# Thickness limit of the projection approximation in ptychography: a wrong attempt and its repair

## The question and the premises

**Student:** I have worked out how thick a chip layer can be for single-slice ptychography at a photon energy of 6.2 keV and a half-period of 15 nm. With an assumed phase tolerance of 0.5 rad I get 0.358 µm.

**Lecturer:** That answer is wrong, and we will trace it to the line responsible. First the premises. The wavelength is $\lambda=hc/E$, here 0.200 nm. The pattern in our model layer consists of lines and spaces of equal width $d$, running along $y$, and its strength may vary with depth. The beam travels along $z$, and the layer fills $-T/2\le z\le T/2$. As a test case we take an assumed thickness $T_1$ of 1 µm.

The wave is scalar and monochromatic, written $\psi(x,z)\,e^{i(kz-\omega t)}$ with $k=2\pi/\lambda$. The refractive index is $1+\nu(x,z)$ with $|\nu|\ll1$. For small angles to the axis the envelope obeys the paraxial equation

$$\frac{\partial\psi}{\partial z}=\frac{i}{2k}\frac{\partial^2\psi}{\partial x^2}+ik\nu\psi. \tag{1}$$

A part of $\nu$ that is independent of $x$ multiplies $\psi$ by a factor common to all $x$. We divide that factor out and let $\nu$ stand for the patterned part.

**Student:** And the projection approximation drops the first term on the right inside the layer. The layer then acts as one transmission function,

$$O(x)=\exp\left[ik\int_{-T/2}^{T/2}\nu(x,z)\,dz\right], \tag{2}$$

which I place in the reference plane $z=0$, at mid-depth. Single-slice ptychography models the wave leaving that plane as $P(x-x_j)\,O(x)$, where $P$ is the probe and $x_j$ the scan position, and fits the far-field intensities with this product.

**Lecturer:** Yes. The dropped term describes diffraction. Put $\nu=0$ in (1), and a component $e^{2\pi ifx}$ travels as

$$\psi=e^{2\pi ifx}\,e^{-i\pi\lambda zf^2}, \tag{3}$$

where the spatial frequency $f$ counts cycles per unit length. Moving a scatterer from its true depth to the reference plane therefore changes the phase of the wave it scatters. Our criterion is that this phase error must not exceed $p$ in magnitude, whatever depth the wave comes from. We begin with a plane wave along the axis as the illumination and add the angular spread of the probe afterwards.

## The wrong attempt

**Lecturer:** Give me your steps. We label them W, because the chain as a whole is wrong.

**Student:** There are four.

**(W1)** By (3), a component of frequency $f$ lags behind the axial wave by $\pi\lambda zf^2$ after a distance $z$.

**(W2)** The surfaces lie at a distance $T/2$ from the reference plane, so the largest error is $\pi\lambda Tf^2/2$.

**(W3)** The features have size $d$, so their spatial frequency is $f=1/d$.

**(W4)** Inserting this frequency and setting the error equal to $p$ gives

$$\phi_{\mathrm w}=\frac{\pi\lambda T}{2d^2},\qquad T_{\mathrm w}=\frac{2pd^2}{\pi\lambda}\qquad\textbf{(wrong)}.$$

That is my limit of 0.358 µm. For the test layer I find a phase error of 1.40 rad, above the tolerance, so I conclude that one slice cannot describe it.

I do not see what there is to object to. The phase is dimensionless and the limit is a length. The limit grows for coarser features and for shorter wavelengths, as (3) requires.

**Lecturer:** Any numerical multiple of $d^2/\lambda$ passes those checks. To test the coefficient we need a second route to the same phase, one that makes no use of a spatial frequency.

## The symptom

**Lecturer:** Count path lengths. How far apart are the centres of two neighbouring lines?

**Student:** Half a line, one space and another half line, so $2d$.

**Lecturer:** Their scattered waves add in phase when the paths differ by one wavelength. The first diffraction order therefore leaves at the angle $\theta$ given by the grating equation,

$$2d\sin\theta=\lambda, \tag{4}$$

which here is 6.67 mrad. Now move a scatterer from the reference plane to the depth $z$, at fixed $x$. The incident wave travels an extra distance $z$ to reach it, and the path from it to a distant detector in the direction $\theta$ shortens by $z\cos\theta$. The phase changes by $kz(1-\cos\theta)$. At a surface, using $1-\cos\theta=\sin^2\theta/(1+\cos\theta)$, its magnitude is

$$\phi_{\mathrm{geo}}=\frac{\pi T}{\lambda}(1-\cos\theta)=\frac{\pi\lambda T}{4d^2(1+\cos\theta)}. \tag{5}$$

For the test layer this is 0.349 rad. You found 1.40 rad for the same wave scattered at the same surface. That disagreement is the symptom.

**Student:** But I used the paraxial equation and you kept the cosine. The difference could come from the small-angle expansion.

**Lecturer:** Then it would disappear at small angles. Divide your result by (5):

$$\frac{\phi_{\mathrm w}}{\phi_{\mathrm{geo}}}=2(1+\cos\theta).$$

In our setting the ratio is 3.99996. As $\theta\to0$ it tends to 4, whereas an error caused by the expansion would leave a ratio tending to 1. The reference plane is not the cause either, since we both used the distance $T/2$.

**Student:** The tolerance is my own choice, though. I could absorb a factor of four into $p$. Does the disagreement change any intensity?

**Lecturer:** It does. Take a thin, weak phase pattern that turns the plane wave into $1+iag(x)$. Here $a$ is real and small, and $g$ is the sinusoid of unit amplitude with its crests on the lines and its troughs in the spaces. This wave consists of the axial wave and the two first orders. After a distance $z$ both orders lag by the same angle $\chi$, so the intensity is

$$\left|1+iag\,e^{-i\chi}\right|^2=1+2ag\sin\chi+a^2g^2. \tag{6}$$

Look at the distance $z_*=2d^2/\lambda$, which is 2.25 µm. What do your lines predict there?

**Student:** Lines (W1) and (W3) give $\chi=\pi\lambda z_*/d^2=2\pi$. The wave is back to its starting form, and the contrast vanishes to first order in $a$.

**Lecturer:** The path lengths give $\chi=kz_*(1-\cos\theta)=\pi/(1+\cos\theta)$, which tends to $\pi/2$ at small angles. Here $\sin\chi$ is 1.000. The first-order contrast is at its maximum in the plane where you predict none. No tolerance appears in (6), so no choice of $p$ can reconcile the two predictions.

## The faulty line

**Student:** Line (W1) is equation (3), line (W2) is the geometry of the layer, and (W4) is substitution. That leaves (W3). The phase is quadratic in $f$, so a factor of four in the phase means a factor of two in the frequency.

**Lecturer:** Line (W3) is the faulty one. A spatial frequency is the reciprocal of a period, and $d$ is a half-period. The pattern repeats after a line and a space together, so

$$f=\frac{1}{2d},\qquad g(x)=\cos\frac{\pi x}{d}. \tag{7}$$

Try your frequency on the pattern. Put the centre of a line at $x=0$, so that the centre of the next space is at $x=d$. The function $\cos(2\pi x/d)$ equals 1 at both points and cannot tell the line from the space. The function in (7) equals 1 on the line and $-1$ in the space.

**Student:** Rectangular lines are not sinusoids, though. They have an edge at every interval $d$. Surely the frequency $1/d$ is among their harmonics.

**Lecturer:** Compute it. Let $q(x)$ be $+1$ on the lines and $-1$ in the spaces. It is even and has zero mean, so $q=\sum_{m\ge1}b_m\cos(m\pi x/d)$, with

$$b_m=\frac{2}{d}\left[\int_0^{d/2}\cos\frac{m\pi x}{d}\,dx-\int_{d/2}^{d}\cos\frac{m\pi x}{d}\,dx\right]=\frac{4}{\pi m}\sin\frac{m\pi}{2}.$$

The harmonic $m$ has the frequency $m/(2d)$. The fundamental has $b_1=4/\pi$. Your frequency is $m=2$, and $b_2=0$. Rising and falling edges alternate, and at that frequency their contributions cancel.

**Student:** The third harmonic does not vanish.

**Lecturer:** It has the half-period $d/3$, and by (3) nine times the propagation phase of the fundamental. If you want it within the tolerance, you are asking for an image at half-period $d/3$, and that length goes into the formula. Imaging at half-period $d$ means keeping the frequencies $|f|\le1/(2d)$.

**Student:** One more objection. The two first orders, at $+1/(2d)$ and $-1/(2d)$, interfere with each other, and their fringes do have the frequency $1/d$.

**Lecturer:** Those fringes are the term $a^2g^2$ in (6), and it contains no $\chi$. The two orders have the same $f^2$, so they acquire the same phase and their fringes stay as they are along $z$. Equation (3) applies to the frequencies of the amplitude. A beat frequency of the intensity cannot be inserted into it.

## The mended derivation

**Student:** Then I would like to see the phase error come out of (1) itself, with the pattern present. So far we have propagated waves through empty space.

**Lecturer:** We add the premise of weak scattering and work to first order in $\nu$, the first Born approximation. At this order each Fourier component of the probe and each component of the pattern can be treated separately, and the results added. Take a probe component of frequency $u$ and unit amplitude,

$$\psi_0=e^{2\pi iux}\,e^{-i\pi\lambda zu^2},$$

and a pattern component $\nu_f(z)\,e^{2\pi ifx}$. The scattered wave $\psi_1$ obeys

$$\frac{\partial\psi_1}{\partial z}-\frac{i}{2k}\frac{\partial^2\psi_1}{\partial x^2}=ik\,\nu_f(z)\,e^{2\pi ifx}\,\psi_0.$$

The source has the frequency $u+f$, so write

$$\psi_1=A(z)\,e^{2\pi i(u+f)x}\,e^{-i\pi\lambda z(u+f)^2}.$$

The exponentials solve the free equation and carry no propagation phase at $z=0$. Thus $A$ is the scattered amplitude referred to the reference plane.

**Student:** On substitution the free-propagation terms cancel, and I am left with

$$\frac{dA}{dz}=ik\,\nu_f(z)\,e^{i\Phi(z)},$$

$$\Phi(z)=\pi\lambda z\left[(u+f)^2-u^2\right]=\pi\lambda z\,f(f+2u). \tag{8}$$

No scattered wave exists at the entrance surface, so behind the layer

$$A=ik\int_{-T/2}^{T/2}\nu_f(z)\,e^{i\Phi(z)}\,dz. \tag{9}$$

**Lecturer:** Now expand the transmission function (2) to first order and take the same component:

$$A_{\mathrm{proj}}=ik\int_{-T/2}^{T/2}\nu_f(z)\,dz. \tag{10}$$

The projection approximation replaces $e^{i\Phi(z)}$ by 1. So $\Phi(z)$ is the phase error of the contribution from the depth $z$.

**Student:** Could I reduce it by putting the slice somewhere else?

**Lecturer:** A slice at $z_r$ gives every contribution the factor $e^{i\Phi(z_r)}$, and the error becomes $\Phi(z)-\Phi(z_r)$, proportional to $z-z_r$. The greatest distance from that plane to a point of the layer is $T/2+|z_r|$. It is least at mid-depth, and it doubles if the slice is moved to a surface.

Keep $z_r=0$ and take axial illumination, $u=0$. Then $|\Phi|=\pi\lambda|z|f^2$ is largest at the surfaces, $|z|=T/2$, and at the highest frequency kept, $|f|=1/(2d)$:

$$\phi=\pi\lambda\,\frac{T}{2}\left(\frac{1}{2d}\right)^2=\frac{\pi\lambda T}{8d^2}. \tag{11}$$

The condition $\phi\le p$ gives the thickness limit

$$\boxed{T_{\max}=\frac{8pd^2}{\pi\lambda}}. \tag{12}$$

**Student:** And the symptom has gone. From (5) and (11), $\phi_{\mathrm{geo}}/\phi=2/(1+\cos\theta)=1+\tan^2(\theta/2)$. That tends to 1 at small angles, and in our setting it exceeds 1 by 1.1 × 10⁻⁵. At $z_*$ the lag is now $\pi\lambda z_*/(4d^2)=\pi/2$, which puts the maximum of the contrast where the path lengths put it.

## What the tolerance controls

**Student:** I still doubt that the phase at the surfaces is the right thing to limit. The rest of the layer is closer to the reference plane and has a smaller error.

**Lecturer:** The surface phase gives a bound that holds for any depth profile. Subtract (10) from (9) and use $|e^{i\Phi}-1|=2|\sin(\Phi/2)|\le|\Phi|\le\phi$:

$$|A-A_{\mathrm{proj}}|\le\phi\,k\int_{-T/2}^{T/2}|\nu_f(z)|\,dz. \tag{13}$$

For $T\le T_{\max}$ the error is thus at most $p$ times the amplitude that all depths would give if they scattered in phase.

**Student:** Take lines that run straight through the layer, so that $\nu_f$ is constant. For the fundamental, $\Phi=2\phi z/T$, the imaginary parts from the two halves cancel, and

$$\frac{A}{A_{\mathrm{proj}}}=\frac1T\int_{-T/2}^{T/2}e^{2i\phi z/T}\,dz=\frac{\sin\phi}{\phi}. \tag{14}$$

For the test layer that is 0.980, a loss of 2.0 percent in amplitude. Your bound allows 35 percent.

**Lecturer:** That cancellation comes from the symmetry of your profile. Take instead two identical thin wiring levels, one at each surface, with one displaced sideways by $d$. The displacement reverses the sign of the fundamental, so the two cancel in projection and $A_{\mathrm{proj}}=0$. In (9) they enter with the factors $e^{i\phi}$ and $-e^{-i\phi}$, and $|A|$ is $2\sin\phi$ times the amplitude from one level. For the test layer this factor is 0.684, while (13) allows $2\phi$, or 0.698. The ratio of the two tends to 1 as $\phi\to0$, so the coefficient in (13) cannot be lowered if it is to cover every profile.

**Student:** A ptychographic probe is localized, so it contains tilted waves. They increase the error. Might my smaller limit be right after all?

**Lecturer:** Equation (8) answers that. Let the probe contain the frequencies $|u|\le u_{\mathrm m}=\mathrm{NA}/\lambda$, where NA is its numerical aperture. The largest value of $|f(f+2u)|$ occurs with $f$ and $u$ at their limits and of the same sign, and equals $(1+4du_{\mathrm m})/(4d^2)$. Holding every probe component to the tolerance requires

$$T\le\frac{8pd^2}{\pi\lambda\,(1+4du_{\mathrm m})}. \tag{15}$$

For an assumed numerical aperture of 0.001 the extra divisor is 1.30, and the limit is 1.10 µm. The test layer still passes. Equation (15) coincides with your formula at the single aperture for which $u_{\mathrm m}=3/(4d)$, and it returns to (12) as the aperture closes. You assumed axial illumination, so the probe cannot account for your factor of four.

## The size of the error

**Lecturer:** Now compare the two calculations for axial illumination at 6.2 keV, with a half-period of 15 nm and our assumed tolerance of 0.5 rad. Solving (11) for $d$ also gives the finest half-period that a given thickness allows, $d_{\min}=\sqrt{\pi\lambda T/(8p)}$.

| Quantity | Wrong, $f=1/d$ | Mended, $f=1/(2d)$ | Wrong divided by mended |
|---|---|---|---|
| Spatial frequency (cycles per µm) | 66.7 | 33.3 | 2 |
| Thickness limit (µm) | 0.358 | 1.43 | 1/4 |
| Surface phase error of the test layer (rad) | 1.40 | 0.349 | 4 |
| Finest half-period for the test layer (nm) | 25.1 | 12.5 | 2 |
| Amplitude ratio (14) for the test layer | 0.705 | 0.980 | 0.720 |

**Student:** So my limit falls short by 1.07 µm, three quarters of the correct value. At least it errs on the safe side: every layer that I accept does meet the tolerance.

**Lecturer:** It does, because you have in effect imposed the tolerance $p/4$. But you reject every layer between 0.358 µm and 1.43 µm, all of which meet the tolerance you stated. The test layer is one of them, so your verdict on it was wrong.

The plot below shows the surface phase error against the thickness $T$ for axial illumination at 6.2 keV and a half-period of 15 nm. The mended result (11) cannot be told apart from the path-length result (5), and it reaches the tolerance of 0.5 rad at $T_{\max}$. Your line rises four times as steeply and reaches the tolerance already at $T_{\mathrm w}$, so the layers you wrongly reject lie between the two vertical marks.

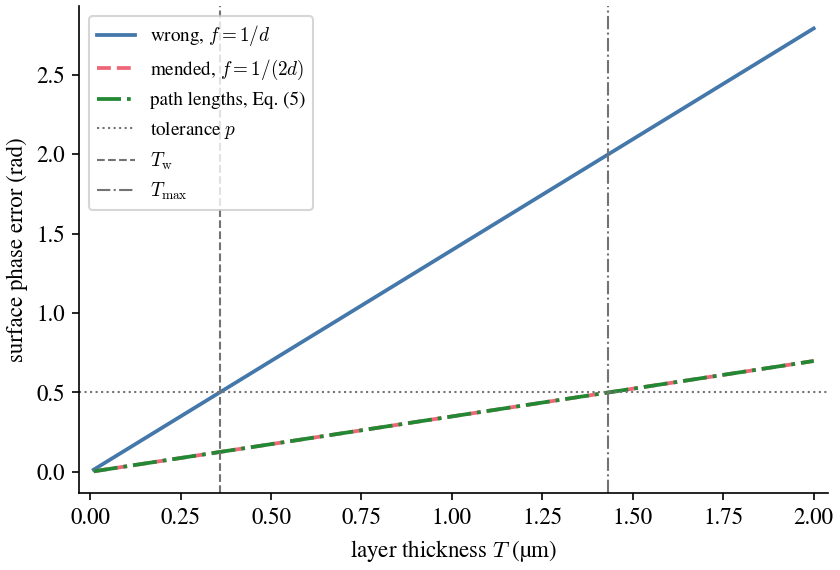

The error also carries over to thicker samples. Divide a stack into $N$ equal slabs, project each onto its own mid-plane, and propagate freely between those planes. Each slab then has the surface error (11) with $T/N$ in place of $T$, so $N$ must be at least $T/T_{\max}$. For an assumed stack thickness of 10 µm, (12) calls for 7 slices. Your formula calls for 28.

**Student:** In terms of the pitch $\Lambda=2d$, equation (12) reads $T_{\max}=2p\Lambda^2/(\pi\lambda)$. That is my formula with $\Lambda$ in place of $d$. I computed the limit for a pitch of 15 nm, whereas this pattern has a pitch of 30 nm.

**Lecturer:** Yes. For a scalar, paraxial wave, weak scattering, axial illumination and a reference plane at mid-depth, features of half-period $d$ at the surfaces have the phase error $\pi\lambda T/(8d^2)$. A tolerance $p$ limits single-slice imaging to $T_{\max}=8pd^2/(\pi\lambda)$, which for our model chip layer is 1.43 µm.